# Margin comments on the Airy rainbow of a glass bead

**Problem.** A transparent glass bead of index $n=$ 1.52 and radius $a=$ 100 µm lies in vacuum. A plane wave of wavelength $\lambda=$ 650 nm falls on it, polarized perpendicular to the scattering plane. Consider the light that leaves after one internal reflection, by itself. Find

1. the Descartes angle,
2. the angle of the main Airy peak,
3. the intensity at the Descartes angle relative to that peak,
4. the factor by which the peak intensity grows when the radius is doubled.

**Conventions.** A ray with $p$ chords inside the bead has $p-1$ internal reflections, so here $p=2$. Its impact parameter is $b=a\beta$, with $\beta=\sin i$. The size parameter is $x=ka$, with $k=2\pi/\lambda$. Deflection $D$ is positive when the ray turns toward the side of the centre. The time factor is $e^{-i\omega t}$, and $1<n<p$.

## Solution

**Comment 1: use $\beta$, not $i$.** Two refractions and $p-1$ reflections give
$$D(\beta)=(p-1)\pi+2\arcsin\beta-2p\arcsin(\beta/n).$$
Setting $D'=0$ gives $\sqrt{n^2-\beta^2}=p\sqrt{1-\beta^2}$, hence
$$\cos^2 i_R=1-\beta_R^2=\frac{n^2-1}{p^2-1},\qquad \beta_R=\sqrt{\frac{p^2-n^2}{p^2-1}}.$$
For the bead, $i_R=$ 48.6° and $D_R=$ 158.9°. This lies between 0° and 180°, so it is also the scattering angle.

**Comment 2: where $h$ comes from.** At the Descartes ray, $(n^2-\beta^2)^{3/2}=p^3\cos^3 i_R$. Therefore
$$h\equiv\frac{D''(\beta_R)}{2}=\frac{\beta_R}{\cos^3 i_R}\left(1-\frac1{p^2}\right)=\frac{(p^2-1)^2\sqrt{p^2-n^2}}{p^2(n^2-1)^{3/2}}.$$
Here $h=$ 1.95. Since $h>0$, $D_R$ is a minimum, and the lit side is $\Delta=D-D_R>0$.

**Comment 3: why the wavefront is cubic.** All chords of a ray are equally far from the centre, so Snell's law gives the exit ray the impact parameter $b$ of the incident ray. Draw the line through the centre perpendicular to the Descartes exit ray. On it, let $u$ be the distance from that ray, positive away from the centre. A neighbouring ray crosses at $u=b-a\beta_R$, up to terms of order $u^4$, and has the extra deflection $\Delta=hu^2/a^2$. This turns it toward smaller $u$, so the phase obeys
$$\frac{d\varphi}{du}=-\frac{khu^2}{a^2},\qquad \varphi=-\frac{khu^3}{3a^2}.$$

**Comment 4: the Airy function.** Take the ray amplitude, and the stationary-phase factor from the azimuthal integral, at their Descartes values. The far field in direction $\Delta$ is then proportional to
$$\int_{-\infty}^{\infty}e^{ik\left(\Delta u-hu^3/3a^2\right)}du=2\pi w\,\mathrm{Ai}(-\xi),$$
$$w=\frac{a}{(xh)^{1/3}},\qquad \xi=\frac{x^{2/3}\Delta}{h^{1/3}}.$$
The substitution $u=-ws$ turns the exponent into $i(s^3/3-\xi s)$, the standard Airy form. With $x=$ 967, the length $w$ is 8.10 µm.

**Comment 5: the power $7/3$.** Let $I=k^2\,d\sigma/d\Omega$, and let $T$ be the energy fraction that leaves along the ray. A ring of rays contributes $d\sigma/d\Omega=T\,b\,|db/dD|/\sin D$. Each of the two rays $u=\pm a\sqrt{\Delta/h}$ therefore gives
$$I_{\text{ray}}=\frac{x^2T\beta_R}{2\sqrt{h\Delta}\,\sin D_R}.$$
For large $\xi$, $\mathrm{Ai}(-\xi)\to\pi^{-1/2}\xi^{-1/4}\sin(\tfrac23\xi^{3/2}+\tfrac\pi4)$. This is a sum of two waves, each of squared modulus $1/(4\pi\sqrt\xi)$. Matching them to the two rays at large $\xi$ and small $\Delta$ gives
$$I=\frac{2\pi T\beta_R}{\sin D_R}\,\frac{x^{7/3}}{h^{2/3}}\,\mathrm{Ai}^2(-\xi).$$

**Comment 6: which maximum is the main one.** Put $y(\xi)=\mathrm{Ai}(-\xi)$, so that $y''=-\xi y$. From zero deep in the shadow, $y$ rises to its first stationary point $\xi_1=$ 1.019. For $\xi>0$,
$$\frac{d}{d\xi}\left(y^2+\frac{y'^2}{\xi}\right)=-\frac{y'^2}{\xi^2}\le0,$$
so every later maximum of $y^2$ is lower. The main peak lies at
$$\Delta_1=\xi_1\,h^{1/3}x^{-2/3}.$$

## Results

1. The Descartes angle is 158.9°.
2. The shift is $\Delta_1=$ 0.0130 rad, or 0.746°. The main peak is at 159.7°, on the lit side.
3. At $\Delta=0$ the intensity is $\mathrm{Ai}^2(0)/\mathrm{Ai}^2(-\xi_1)=$ 0.439 of the peak. The ray formula of Comment 5 diverges there.
4. At fixed $\lambda$, doubling $a$ doubles $x$. The peak intensity grows by $2^{7/3}=$ 5.04, while $\Delta_1$ shrinks by the factor $2^{-2/3}=$ 0.630.

The premises are large $x$, small $\Delta$, a phase cut off after the cubic term, and a constant amplitude near the Descartes ray.

Compared with the bead of the problem, one of twice the radius has a higher and narrower main peak, closer to the Descartes angle. The Airy intensity is plotted against the scattering angle for $a=$ 100 µm and 200 µm, with $n=$ 1.52 and $\lambda=$ 650 nm held fixed, and both curves are divided by the peak intensity of the smaller bead. The Descartes angle is the same for both, and there each curve stands at the same fraction, 0.439, of its own peak.

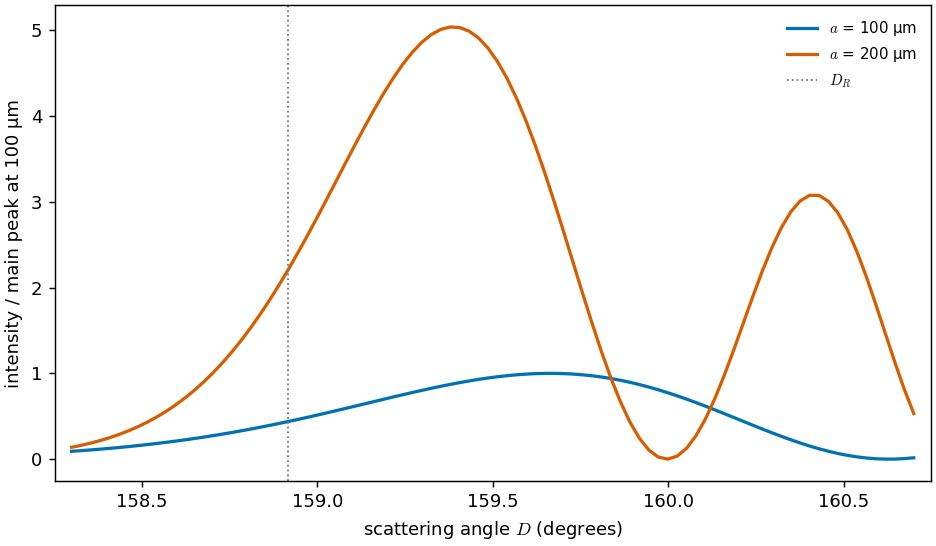

